# Tafel slope of anodic p-silicon with a divided potential drop

## Statement

A p-type silicon electrode dissolves anodically in HF solution at temperature $T$. Let $q$ be the elementary charge and $k$ the Boltzmann constant. The electrode potential $V$ is measured from flat band and is positive in the anodic direction. It divides as $V=V_{sc}+V_H$. Here $V_{sc}$ is the electrostatic potential of the neutral bulk minus that of the surface, so positive $V_{sc}$ draws holes to the surface. $V_H$ is the drop from the surface to the solution across the Helmholtz layer, counted from its flat-band value.

The premises are:

1. The solution has a fixed composition, and there is no ohmic or diffuse-layer drop.
2. Holes are in equilibrium with the bulk up to the surface. The surface hole density $p_s$ and the space charge per area $Q$ are then functions of $V_{sc}$, and the space-charge capacitance per area is $C_{sc}=dQ/dV_{sc}>0$.
3. The Helmholtz layer has a constant capacitance per area $C_H$, and no other interface charge changes with $V$. Gauss's law then gives $Q=C_HV_H$.
4. The current density obeys, with a constant transfer coefficient $0<\alpha<1$ and no reverse reaction,

$$j=j_0\,\frac{p_s}{p_0}\exp\frac{\alpha qV_H}{kT},\tag{1}$$

where $j_0$ and $p_0$ are the flat-band values of $j$ and $p_s$.

**Result.** The reduced slope $s=(kT/q)\,d\ln j/dV$ is

$$s=\frac{\gamma C_H+\alpha C_{sc}}{C_H+C_{sc}},\qquad \gamma=\frac{kT}{q}\frac{d\ln p_s}{dV_{sc}}.\tag{2}$$

The Tafel slope, defined locally, is $b=dV/d\log_{10}j=b_0/s$ with $b_0=(kT/q)\ln 10$.

For holes that obey Boltzmann statistics at the surface, $p_s\propto\exp(qV_{sc}/kT)$, so $\gamma=1$ and

$$\frac{d\ln j}{dV}=\frac{q}{kT}\,\frac{C_H+\alpha C_{sc}}{C_H+C_{sc}}.\tag{3}$$

This tends to $q/kT$ for $C_{sc}\ll C_H$, the case of low doping near flat band, and to $\alpha q/kT$ for $C_{sc}\gg C_H$. For a degenerate surface the factor $\gamma$ is kept.

## Proof

By premises 2 and 3, a change of charge satisfies $dQ=C_{sc}\,dV_{sc}=C_H\,dV_H$. Together with $dV=dV_{sc}+dV_H$ this gives

$$\frac{dV_{sc}}{dV}=\frac{C_H}{C_H+C_{sc}},\qquad \frac{dV_H}{dV}=\frac{C_{sc}}{C_H+C_{sc}}.$$

The logarithmic differential of (1) is $d\ln j=(q/kT)(\gamma\,dV_{sc}+\alpha\,dV_H)$. Inserting the two fractions gives (2).

Thus $s$ is a weighted mean of $\gamma$ and $\alpha$, and

$$s-\alpha=(\gamma-\alpha)\frac{C_H}{C_H+C_{sc}}.\tag{4}$$

For positive $\gamma$, the Tafel slope therefore exceeds $b_0/\alpha$ if and only if $\gamma<\alpha$.

## One-level model

Replace the space-charge region by a single plane of $N_s$ sites per area. Each site has one level, which is empty or holds one hole, with mean occupation $f$. The plane exchanges holes with the bulk and carries the whole charge of the semiconductor. Fixed acceptors of charge $-qN_sf_0$ per area make it neutral at $f=f_0$.

Write $u=qV_{sc}/kT$ and $v=qV/kT$. The level of a hole is lowered by $qV_{sc}$ relative to the bulk, so the Fermi distribution and the charge are

$$\frac{f}{1-f}=\frac{f_0}{1-f_0}\,e^{u},\qquad Q=qN_s(f-f_0).$$

The Helmholtz drop is $qV_H/kT=\lambda(f-f_0)$, with $\lambda=q^2N_s/(kTC_H)$. Since $p_s/p_0=f/f_0$, the polarisation curve follows in closed form with $f$ as parameter:

$$v=\ln\frac{f(1-f_0)}{f_0(1-f)}+\lambda(f-f_0),\qquad \ln\frac{j}{j_0}=\ln\frac{f}{f_0}+\alpha\lambda(f-f_0).\tag{5}$$

The first function rises monotonically from $-\infty$ to $\infty$, so each potential fixes one occupation. Dividing the derivatives of the two functions gives

$$s=\frac{1/f+\alpha\lambda}{1/[f(1-f)]+\lambda}=\frac{(1-f)+\alpha\lambda f(1-f)}{1+\lambda f(1-f)}.\tag{6}$$

To compare with the general statement, use $df/du=f(1-f)$. It gives

$$\gamma=1-f,\qquad \frac{C_{sc}}{C_H}=\lambda f(1-f),$$

and with these values (2) is identical to (6) at every potential.

### Dilute limit

Let $N_s\to\infty$ with $w=\lambda f$ and $w_0=\lambda f_0$ fixed. Then $\gamma\to1$ and $C_{sc}/C_H\to w$, while $w_0$ is proportional to the number of acceptors per area. The first of equations (5) becomes $v=\ln(w/w_0)+w-w_0$. The principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$, solves it:

$$w=W\!\left(w_0e^{w_0+v}\right),\qquad \ln\frac{j}{j_0}=v-(1-\alpha)(w-w_0).$$

Because $dw/dv=w/(1+w)$,

$$s=\frac{1+\alpha w}{1+w},\tag{7}$$

which is (3). At flat band $w=w_0$, so increasing the doping takes $s$ from 1 towards $\alpha$. Anodic bias does the same at fixed doping. The midpoint $s=(1+\alpha)/2$ lies at $w=1$, that is, at $v=1-w_0-\ln w_0$.

How quickly does the slope pass from 1 to $\alpha$ as the potential rises? The plot shows (7) against $v$ for an assumed $\alpha=$ 0.5 and three dopings, $w_0=$ 0.01, 1 and 5, whose midpoints lie at $v=$ 5.6, 0 and −5.6. Higher doping shifts the curve to lower potential without changing its shape: $s$ falls to the midpoint within a few units of $v$, but then approaches $\alpha$ slowly, because $w$ grows only about linearly with $v$ once the Helmholtz layer takes most of each change of potential.

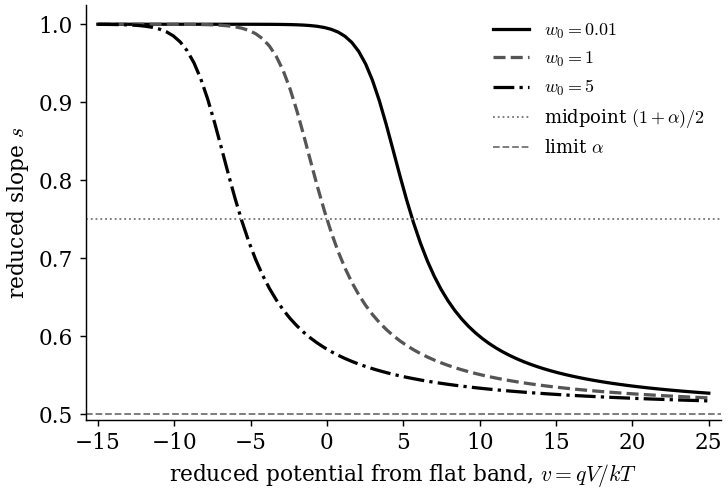

## Parameters from a continuous band

To fix $N_s$ and $f_0$ for a given doping, take a semi-infinite semiconductor of permittivity $\varepsilon$. Its charges are uniform, fully ionised acceptors of density $N_A$ and holes in a parabolic band of effective density of states $N_v$. Let $\psi(x)$ be the bulk potential minus the potential at depth $x$, so that $\psi(0)=V_{sc}$. The hole density is taken to follow the local potential:

$$p=N_vF_{1/2}(\eta+q\psi/kT),\qquad N_vF_{1/2}(\eta)=N_A.$$

The second relation fixes the reduced Fermi level $\eta$ of the bulk holes. The Fermi–Dirac integrals $F_n$ include the factor $1/\Gamma(n+1)$, so that $F_n'=F_{n-1}$.

Multiply Poisson's equation $\varepsilon\psi''=q(p-N_A)$ by $\psi'$ and integrate from the field-free bulk to the surface. With $Q=-\varepsilon\psi'(0)$, which has the sign of $u$,

$$Q^2=2\varepsilon kT\left\{N_v\left[F_{3/2}(\eta+u)-F_{3/2}(\eta)\right]-N_Au\right\}.\tag{8}$$

Differentiating $Q^2$ and $\ln p_s$ gives

$$C_{sc}=\frac{\varepsilon q\,(p_s-N_A)}{Q},\qquad \gamma=\frac{F_{-1/2}(\eta+u)}{F_{1/2}(\eta+u)}.\tag{9}$$

Let $\gamma_0$ be the value of $\gamma$ at $u=0$. To second order in $u$ the brace in (8) is $N_A\gamma_0u^2/2$, so at flat band

$$C_{sc}=\frac{\varepsilon}{L},\qquad L=\sqrt{\frac{\varepsilon kT}{q^2N_A\gamma_0}}.$$

The one-level model has the same $\gamma$ and $C_{sc}$ at flat band, and hence the same Tafel slope there, if

$$f_0=1-\gamma_0,\qquad N_sf_0=N_AL.\tag{10}$$

## Numbers for p⁺ silicon

Take $T=$ 300 K, $N_A=$ 10²⁰ cm⁻³ and the static dielectric constant 11.7 of silicon (compiled value, Ioffe Institute). The assumed model parameters are $N_v=$ 2 × 10¹⁹ cm⁻³, $C_H=$ 5 µF/cm² and $\alpha=$ 0.5. The slopes below are therefore those of the model. The two limits of (3) correspond to $b_0=$ 59.5 and $b_0/\alpha=$ 119 mV per decade.

At flat band $\eta=$ 3.27, $\gamma_0=$ 0.390, $L=$ 0.655 nm and $C_{sc}=$ 15.8 µF/cm². The Helmholtz layer takes the fraction 0.760 of a small change of potential. Equation (10) gives $f_0=$ 0.610, $N_s=$ 1.07 × 10¹³ cm⁻² and $\lambda=$ 13.3. Equation (6) then yields

$s=$ 0.473, or $b=$ 126 mV per decade.

This Tafel slope exceeds $b_0/\alpha$, as (4) requires for $\gamma_0<\alpha$.

### Dependence on doping

The flat-band values, common to both models, are:

| $N_A$ (cm⁻³) | $\gamma_0$ | $C_{sc}/C_H$ | $s$ | $b$ (mV/decade) |
|---|---|---|---|---|
| 10¹⁵ | 1.00 | 0.0160 | 0.992 | 60.0 |
| 10¹⁸ | 0.983 | 0.502 | 0.821 | 72.5 |
| 10¹⁹ | 0.852 | 1.48 | 0.642 | 92.7 |
| 10²⁰ | 0.390 | 3.16 | 0.473 | 126 |

At the lowest doping $b$ is within 1% of $b_0$.

### Dependence on potential

For $N_A=$ 10²⁰ cm⁻³, each $u$ gives $Q$ from (8), the potential $V=V_{sc}+Q/C_H$, and the band's slope from (9) and (2). The last column is the one-level result (6), with $f$ found from (5) at the same $V$.

| $u$, band | $V$ (mV) | $\gamma$, band | $C_{sc}/C_H$, band | $b$, band (mV/decade) | $b$, one level (mV/decade) |
|---|---|---|---|---|---|
| −8 | −668 | 0.997 | 1.44 | 84.6 | 59.5 |
| −4 | −383 | 0.873 | 2.18 | 96.4 | 60.4 |
| −2 | −204 | 0.614 | 2.72 | 112 | 96.7 |
| 0 | 0 | 0.390 | 3.16 | 126 | 126 |
| 1 | 110 | 0.319 | 3.34 | 130 | 157 |

Both models obey (2), and they differ away from flat band through $\gamma$ and $C_{sc}$. In depletion the charge of the plane cannot fall below $-qN_sf_0$, and for large negative $u$ its capacitance decays as $e^{u}$. In the first row its Tafel slope is within 1% of $b_0$.

The band's capacitance decays as $|u|^{-1/2}$ for large negative $u$, by (8) and (9). In the first row its $\gamma$ is within 1% of unity, but $C_{sc}$ still exceeds $C_H$. At $u=-8$ the band model thus follows the Boltzmann form (3) to within 1%, with a Tafel slope between $b_0$ and $b_0/\alpha$.